# Ceiling temperature of an alternating olefin–sulfone polymer

## Statement

An active chain grows by alternate addition of an olefin A and sulfur dioxide B, so that one repeat unit takes up one molecule of each. Let $\Delta H$ and $\Delta S^\circ$ be the standard enthalpy and entropy of polymerization per mole of repeat units, and let $a_A$ and $a_B$ be the activities of the two monomers. If

$$\Delta H<0 \quad\text{and}\quad \Delta S^\circ+R\ln(a_Aa_B)<0,$$

the chain has the ceiling temperature

$$\boxed{T_c=\frac{\Delta H}{\Delta S^\circ+R\ln(a_Aa_B)}}$$

Below $T_c$ an active chain end gains repeat units on average. Above $T_c$ it loses them on average, and the chain depolymerizes from its end.

## Premises and conventions

1. **Reaction.** The repeat-unit reaction is
$$P_n+A+B\;\rightleftharpoons\;P_{n+1},$$
where $P_n$ is an active chain with $n$ repeat units. Both chains in this equation carry the same type of end group. Enthalpies and entropies are counted in the direction of growth.

2. **Activities.** Each chemical potential is $\mu_i=\mu_i^\circ+RT\ln a_i$. The pressure is fixed, and the standard states of A and B are the pure liquids at that pressure.

3. **Long chains.** The standard reaction quantities do not depend on $n$. All active chains have the same activity coefficient and the same standard concentration, so ratios of their activities equal ratios of their concentrations.

4. **Temperature.** $\Delta H$ and $\Delta S^\circ$ are constant over the temperature range considered. The activities are held fixed while $T$ is varied.

5. **Kinetics.** The rate constants depend on the terminal group but not on chain length. Initiation, termination and transfer are left out, and the chain is long enough that loss of units has not consumed it.

The abbreviation $\Pi=a_Aa_B$ is used throughout.

## Proof, part 1: the thermodynamic balance

The Gibbs energy of the repeat-unit reaction is the chemical potential of the product minus those of the reactants:

$$\Delta G=\mu_{P_{n+1}}-\mu_{P_n}-\mu_A-\mu_B .$$

Inserting premise 2 gives

$$\Delta G=\Delta G^\circ+RT\ln\frac{a_{P_{n+1}}}{a_{P_n}\,a_A\,a_B}.$$

To compare growth with loss for a chain end, without a bias from unequal numbers of chains of neighbouring lengths, set $a_{P_{n+1}}=a_{P_n}$. Part 2 proves that the sign of $\Delta G$ defined in this way is the one that decides the direction of the mean drift in length. The chain activities cancel, and with $\Delta G^\circ=\Delta H-T\Delta S^\circ$,

$$\Delta G=\Delta H-T\left(\Delta S^\circ+R\ln\Pi\right).$$

Both monomers stand on the reactant side with coefficient one, which is why their activities enter as a product. Setting $\Delta G=0$ and solving for $T$ gives the formula for $T_c$. Its numerator and denominator are both negative by hypothesis, so $T_c>0$.

Since $\Delta S^\circ+R\ln\Pi=\Delta H/T_c$, the Gibbs energy can also be written

$$\Delta G=\Delta H\left(1-\frac{T}{T_c}\right).$$

With $\Delta H<0$ this is negative for $T<T_c$ and positive for $T>T_c$.

## Proof, part 2: the drift of an active chain end

Growth by one repeat unit consists of two reversible steps:

$$\sim\!A^{*}+B\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;\sim\!B^{*},\qquad
\sim\!B^{*}+A\;\underset{k_{-2}}{\overset{k_2}{\rightleftharpoons}}\;\sim\!A^{*}.$$

The rate laws are written with activities, so all four rate constants have the unit of inverse time. Let $f_A$ and $f_B$ be the fractions of active ends that terminate in A and in B, with $f_A+f_B=1$. Ends of type B are formed by addition of B and by loss of A. They disappear by loss of B and by addition of A. Hence

$$\frac{df_B}{dt}=(k_1a_B+k_{-2})f_A-(k_{-1}+k_2a_A)f_B .$$

Replacing $f_A$ by $1-f_B$ turns this into a linear equation whose solution relaxes exponentially, at the rate

$$D=k_1a_B+k_{-2}+k_{-1}+k_2a_A,$$

to the steady values

$$f_A=\frac{k_{-1}+k_2a_A}{D},\qquad f_B=\frac{k_1a_B+k_{-2}}{D}.$$

In the steady state the net rate of adding B equals the net rate of adding A, as rearranging $df_B/dt=0$ shows. This common rate is the mean number $J$ of repeat units gained per active end and unit time:

$$J=k_1a_Bf_A-k_{-1}f_B .$$

Inserting the fractions gives

$$J=\frac{k_1a_B(k_{-1}+k_2a_A)-k_{-1}(k_1a_B+k_{-2})}{D}
=\frac{k_1k_2\,\Pi-k_{-1}k_{-2}}{D}.$$

The terms $k_1k_{-1}a_B$ have cancelled.

The rate constants are tied to the thermodynamics by detailed balance. At equilibrium each step balances separately, so by premise 3 its equilibrium constant is $k_1/k_{-1}$ or $k_2/k_{-2}$. The two steps add up to the repeat-unit reaction, and their equilibrium constants therefore multiply:

$$\frac{k_1k_2}{k_{-1}k_{-2}}=K=e^{-\Delta G^\circ/RT}.$$

Part 1 gives $\Delta G=\Delta G^\circ-RT\ln\Pi$, so $K\Pi=e^{-\Delta G/RT}$ and

$$J=\frac{k_{-1}k_{-2}}{D}\left(e^{-\Delta G/RT}-1\right).$$

The prefactor is positive. Thus $J>0$ when $\Delta G<0$, $J=0$ when $\Delta G=0$, and $J<0$ when $\Delta G>0$. Together with the sign of $\Delta G$ found in part 1, this proves the statement. $\blacksquare$

At $T_c$ additions and losses continue, but their mean rates balance. The individual rate constants set the speed of the drift, while its direction follows from $K\Pi$.

## Consequences

**Threshold activity product.** At a given temperature, $\Delta G=0$ is reached at

$$\Pi_e(T)=\exp\!\left(\frac{\Delta H}{RT}-\frac{\Delta S^\circ}{R}\right),\qquad
\Delta G=RT\ln\frac{\Pi_e}{\Pi}.$$

A chain end grows on average if $\Pi>\Pi_e$ and unzips on average if $\Pi<\Pi_e$. Suppose that exposure of a resist film breaks a chain and leaves an active end that obeys the premises, with $\Delta H$, $\Delta S^\circ$ and the activities referred to the film. Removal of the released olefin and SO₂ then sustains unzipping as long as it keeps $\Pi$ below $\Pi_e$.

**Sensitivity.** Differentiating the boxed formula at constant $\Delta H$ and $\Delta S^\circ$ gives

$$\frac{dT_c}{d\ln\Pi}=-\frac{R\,T_c^2}{\Delta H}>0 .$$

Lower monomer activities therefore lower the ceiling temperature.

**Change of standard state.** Let new activities be defined by $a_A=\lambda_Aa_A'$ and $a_B=\lambda_Ba_B'$, with constants $\lambda_A$ and $\lambda_B$ that do not depend on temperature. Then $\Delta H$ is unchanged, and $T_c$ keeps its value if

$$\Delta S^{\circ\prime}=\Delta S^\circ+R\ln(\lambda_A\lambda_B).$$

The entropy and the activities inserted in the formula must therefore refer to the same standard states.

**Composition of an ideal liquid.** Let the activities equal the mole fractions counted among A and B, so that $a_A=x$ and $a_B=1-x$. The product $x(1-x)$ has its maximum $1/4$ at $x=1/2$. By the sensitivity result the highest ceiling temperature belongs to the equimolar liquid:

$$T_{c,\max}=\frac{\Delta H}{\Delta S^\circ-R\ln4},$$

provided that $\Delta S^\circ<R\ln4$. At a temperature below $T_{c,\max}$, growth requires $x(1-x)>\Pi_e$. Solving the quadratic equation gives the window

$$x_-<x<1-x_-,\qquad x_-=\frac{1-\sqrt{1-4\Pi_e}}{2}.$$

**Limiting conversion.** Start with one mole of liquid of olefin fraction $x_0$, where $x_-<x_0<1/2$, and let $\xi$ moles of repeat units form. Each repeat unit removes one molecule of A and one of B, so the remaining liquid has

$$x=\frac{x_0-\xi}{1-2\xi},\qquad \frac{dx}{d\xi}=\frac{2x_0-1}{(1-2\xi)^2}<0 .$$

The liquid moves away from the equimolar composition, and its ceiling temperature falls. Net growth ends when $x$ reaches $x_-$. Solving $x_-(1-2\xi)=x_0-\xi$ gives

$$\xi_e=\frac{x_0-x_-}{1-2x_-},$$

and the converted fraction of the olefin is $\xi_e/x_0$.

## Numerical illustration: a model of poly(hexene-1 sulfone) synthesis in liquid SO₂

The liquid contains 1-hexene at a mole fraction of 0.1, and the rest is SO₂, which acts as both solvent and comonomer. The model assumes an ideal mixture, kept liquid by the applied pressure at every temperature used here. The assumed polymerization quantities per mole of repeat units, referred to the pure liquid monomers, are

- $|\Delta H|$ = 85 kJ/mol, with $\Delta H$ negative;
- $|\Delta S^\circ|$ = 240 J/(mol K), with $\Delta S^\circ$ negative.

The results below belong to this model and are not measured properties of the polymer.

The activity product is $\Pi=x_0(1-x_0)$ = 0.090. It contributes $R\ln\Pi$ = −20.0 J/(mol K), so the denominator of the formula is −260.0 J/(mol K). The ceiling temperature of the starting liquid is

$T_c$ = 326.9 K.

Three run temperatures show the change of sign:

| $T$ (K) | $\Delta G$ (kJ/mol) | $K\Pi=e^{-\Delta G/RT}$ | Mean drift of an active end |
|---|---|---|---|
| 250 | −20.0 | 1.51 × 10⁴ | growth |
| 320 | −1.79 | 1.96 | growth |
| 330 | 0.807 | 0.745 | depolymerization |

At 320 K the starting liquid lies below its ceiling temperature, but growth ends before the olefin is used up. The threshold product is $\Pi_e$ = 0.0459, which gives $x_-$ = 0.0482. The limiting converted fraction of the olefin is 0.573.

At 330 K the starting liquid lies above its ceiling temperature. The equimolar liquid has $T_{c,\max}$ = 337.9 K and can still grow chains at this temperature. The growth window runs from an olefin mole fraction of 0.141 to 0.859, and the starting liquid lies outside it.

The plot below shows the ceiling temperature of the model liquid against its olefin mole fraction, with $|\Delta H|$ = 85 kJ/mol and $|\Delta S^\circ|$ = 240 J/(mol K) held fixed. Active chains grow on average below the curve and depolymerize above it, so the part of each horizontal line that lies under the curve is the growth window at that temperature. At the composition of the starting liquid the curve passes between the two lines.

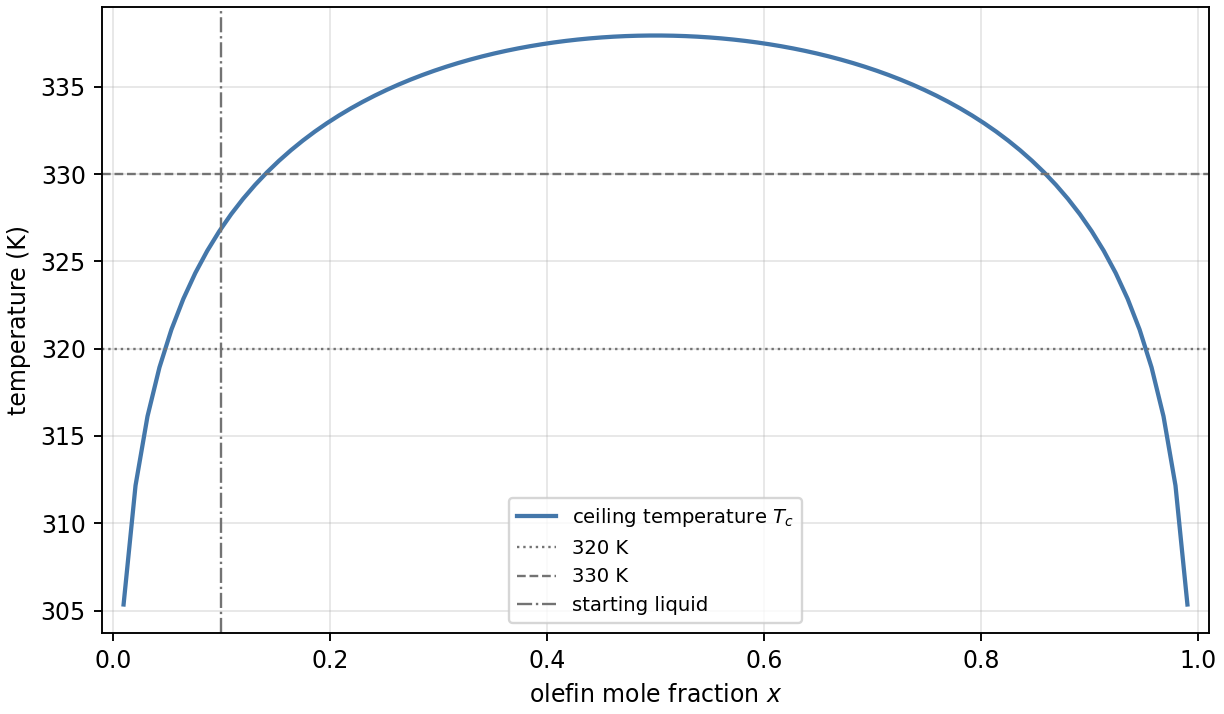

